# Doppler cooling when the photon recoil is not infinitely small

Two weak counterpropagating beams of wavenumber $k$ act on a two-level atom of mass $m$ and natural linewidth $\Gamma$ (an angular frequency). The detuning is $\delta=\omega_{\rm laser}-\omega_{\rm atom}$, and $s_0$ is the resonant saturation parameter of each beam. Motion is followed along the beam axis. The premise $s_0\to0$ lets the two beams scatter independently, each at the rate

$$R(\delta)=\frac{\Gamma}{2}\,\frac{s_0}{1+4\delta^2/\Gamma^2}.$$

Emission is symmetric, and $\xi$ is the mean square cosine between the emitted photon and the axis. Temperature means $k_BT=m\langle v^2\rangle$.

The assumption under study is that the recoil frequency is small compared with the linewidth:

$$r=\frac{\omega_r}{\Gamma}\to0,\qquad \omega_r=\frac{\hbar k^2}{2m}.$$

## Step 1: the standard result

An atom moving at $v$ sees the detunings $\delta\mp kv$. To first order in $v$ the force is

$$F=\hbar k\,[R(\delta-kv)-R(\delta+kv)]=-\alpha v,\qquad \alpha=-\frac{8\hbar k^2s_0\,\delta/\Gamma}{(1+4\delta^2/\Gamma^2)^2}.$$

For $\delta<0$ this is friction. Each scattering event adds $\hbar^2k^2(1+\xi)$ to the mean square momentum, and at $v=0$ events occur at the rate $2R(\delta)$. Balancing $2\alpha\langle p^2\rangle/m$ against this heating gives

$$k_BT_0=\frac{\hbar\Gamma}{4}\,\frac{1+\xi}{2}\,\frac{1+4\delta^2/\Gamma^2}{2|\delta|/\Gamma}.$$

The minimum lies at $\delta=-\Gamma/2$. For emission along the axis, $\xi=1$, it equals $\hbar\Gamma/2$.

**Pause and predict.** Where did $r\to0$ enter?

It entered three times:

- The force was cut off after the term linear in $v$.
- The heating rate was taken at $v=0$.
- The recoil energy was left out of the resonance condition.

For $\xi=1$ and $\delta=-\Gamma/2$, the standard result itself gives $k^2\langle v^2\rangle/\Gamma^2=r$. The spread of Doppler shifts, measured in linewidths, is therefore $\sqrt r$.

## Step 2: a balance without the small-recoil assumption

Use the dimensionless quantities

$$x=\frac{2\delta}{\Gamma},\quad y=\frac{2kv}{\Gamma},\quad P=\frac{p}{\hbar k}=\frac{y}{4r},\quad L(x)=\frac1{1+x^2}.$$

Absorption must also supply the recoil energy $\hbar\omega_r$, so $x$ is replaced by $x'=x-2r$. The beam pushing in direction $\sigma=\pm1$ scatters at a rate proportional to $L(x'-\sigma y)$. One event changes $P^2$ on average by $2\sigma P+1+\xi$. In a steady state with finite moments,

$$\sum_{\sigma=\pm1}\big\langle L(x'-\sigma y)\,(2\sigma P+1+\xi)\big\rangle=0 .$$

This balance keeps the finite size of each momentum kick.

**Pause and predict.** Expand in $y$. Which derivatives of $L$ belong to the force, and which to the heating?

The force is a difference of two rates and takes the odd derivatives. The heating is a sum and takes the even ones. Through the first correction,

$$L'\langle y^2\rangle+\frac{L'''}{6}\langle y^4\rangle=2r(1+\xi)\left[L+\frac{L''}{2}\langle y^2\rangle\right],$$

with all derivatives taken at $x'$.

## Step 3: the fourth moment

The equation contains $\langle y^4\rangle$, which is needed to leading order. Let $\beta$ be the damping rate of $P$ and $Q$ the rate at which kicks add to $\langle P^2\rangle$. At leading order the steady second and fourth moments obey

$$2\beta\langle P^2\rangle=Q,\qquad 4\beta\langle P^4\rangle=6Q\langle P^2\rangle .$$

Hence $\langle P^4\rangle=3\langle P^2\rangle^2$, and likewise $\langle y^4\rangle=3\langle y^2\rangle^2$. The dropped terms are smaller by a factor of order $r$, because $\langle y^2\rangle$ and $1/\langle P^2\rangle$ are both of order $r$.

## Step 4: solve for the correction

The leading solution is $Y_0=2r(1+\xi)L/L'$. Putting it into the correction terms gives

$$\langle y^2\rangle=Y_0\left[1+\frac{Y_0}{2}\left(\frac{L''}{L}-\frac{L'''}{L'}\right)\right],\qquad
\frac{L''}{L}-\frac{L'''}{L'}=\frac{10-6x^2}{(1+x^2)^2}.$$

In the second equation $x'$ may be replaced by $x$, since the difference is of higher order. In $Y_0$ the shift must be kept. For $\delta<0$ it raises $|x|$ by $2r$, which multiplies $Y_0$ by

$$1+2r\,\frac{x^2-1}{|x|(1+x^2)}.$$

Since $m v^2=\hbar\Gamma y^2/(8r)$, collecting both parts yields

$$\boxed{\;\frac{T}{T_0}=1+r\,\frac{(1+\xi)(5-3x^2)+2(x^2-1)}{|x|\,(1+x^2)}+O(r^2)\;}$$

**Pause and predict.** At $\delta=-\Gamma/2$, is the correction due to weaker friction or to stronger heating?

At $x=-1$ the third derivative $L'''$ vanishes, so the cubic term of the force drops out. The recoil shift drops out as well, because $T_0$ is stationary there. What remains is $L''>0$: to second order in $y$, the scattering rate summed over both beams is larger for a slowly moving atom, $k|v|\ll\Gamma$, than for one at rest. The correction is extra heating,

$$k_BT=\frac{\hbar\Gamma}{4}(1+\xi)\left[1+(1+\xi)\frac{\omega_r}{\Gamma}\right]\qquad(\delta=-\Gamma/2).$$

The best detuning moves by an amount of order $r\Gamma$. Since $T_0$ is stationary at its minimum, this changes the lowest temperature only at order $r^2$. The formula therefore also gives the corrected Doppler limit to first order.

## Step 5: the size for a rubidium model

Take a two-level model atom with the mass of Rb-87, 86.9 amu, and the linewidth specified for its D2 line, $\Gamma/2\pi=$ 6.07 MHz. The wavelength is an assumed 780 nm, and emission is along the axis, $\xi=1$. Then

- the small parameter is $r=$ 6.22 × 10⁻⁴;
- the uncorrected limit is $T_0=$ 1.46 × 10⁻⁴ K;
- the relative correction at $\delta=-\Gamma/2$ is $2r$, or 0.124 %;
- the temperature rises by 1.81 × 10⁻⁷ K.

**Pause and predict.** Does a larger red detuning keep the correction positive?

For $\xi=1$ the boxed result becomes

$$\frac{T}{T_0}-1=\frac{4r(2-x^2)}{|x|(1+x^2)} .$$

It changes sign at $|\delta|=\Gamma/\sqrt2$. At $\delta=-\Gamma$ it is $-4r/5$, so the atom is slightly colder than the standard formula states for that detuning.

## Step 6: check it on a momentum ladder

With $\xi=1$, each event changes $P$ by $0$ or $\pm2$. An atom starting at $P=0$ stays on the ladder $P=2n$. In the steady state, upward and downward traffic between neighbouring rungs must cancel, so the populations obey

$$\frac{w_{n+1}}{w_n}=\frac{1+[x'+8r(n+1)]^2}{1+[x'-8rn]^2},\qquad k_BT=\frac{\hbar\Gamma}{2}\,16r\,\langle n^2\rangle .$$

These ratios contain no expansion in $r$. With the ladder cut at $|n|=$ 63, more than five root-mean-square widths from the centre, the values of $T/T_0-1$ are:

| Detuning | First-order formula | Ladder |
|---|---|---|
| $-\Gamma/2$ | 0.00124 | 0.00126 |
| $-\Gamma$ | −4.97 × 10⁻⁴ | −4.96 × 10⁻⁴ |

In each row the two values differ by less than a tenth. The second row also tests the cubic force term and the recoil shift, both of which drop out of the first.

The correction falls through zero at $|\delta|=\Gamma/\sqrt2$ and stays negative out to the largest detuning shown, while the two ladder values lie close to the first-order curve. Plotted is $T/T_0-1$ against the size of the red detuning, with $\xi=1$ and $r=$ 6.22 × 10⁻⁴ held fixed.

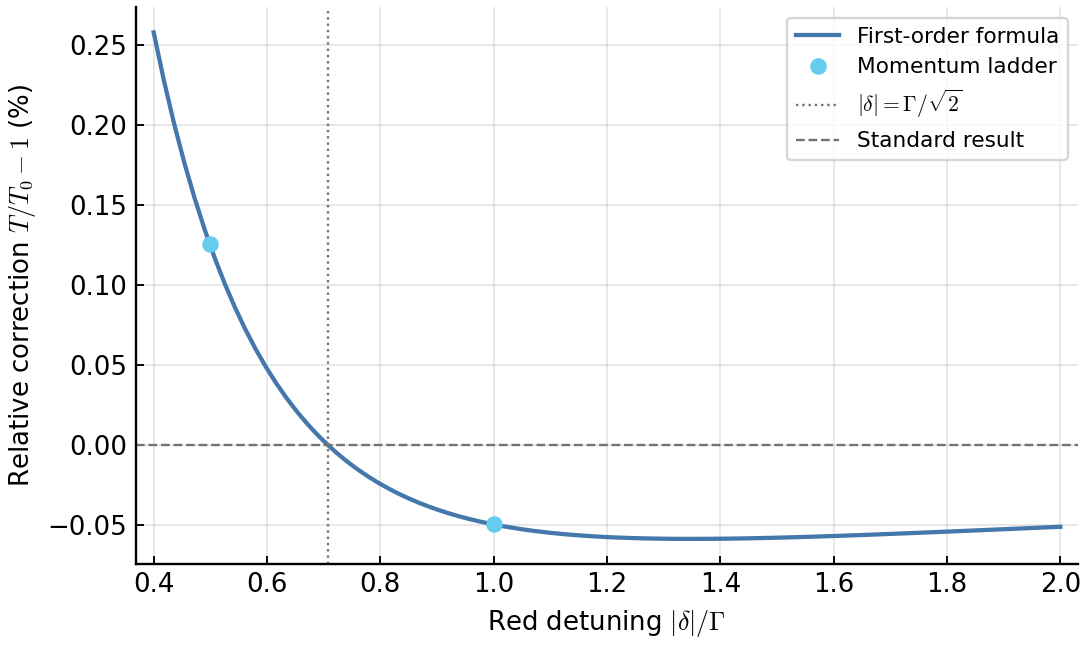

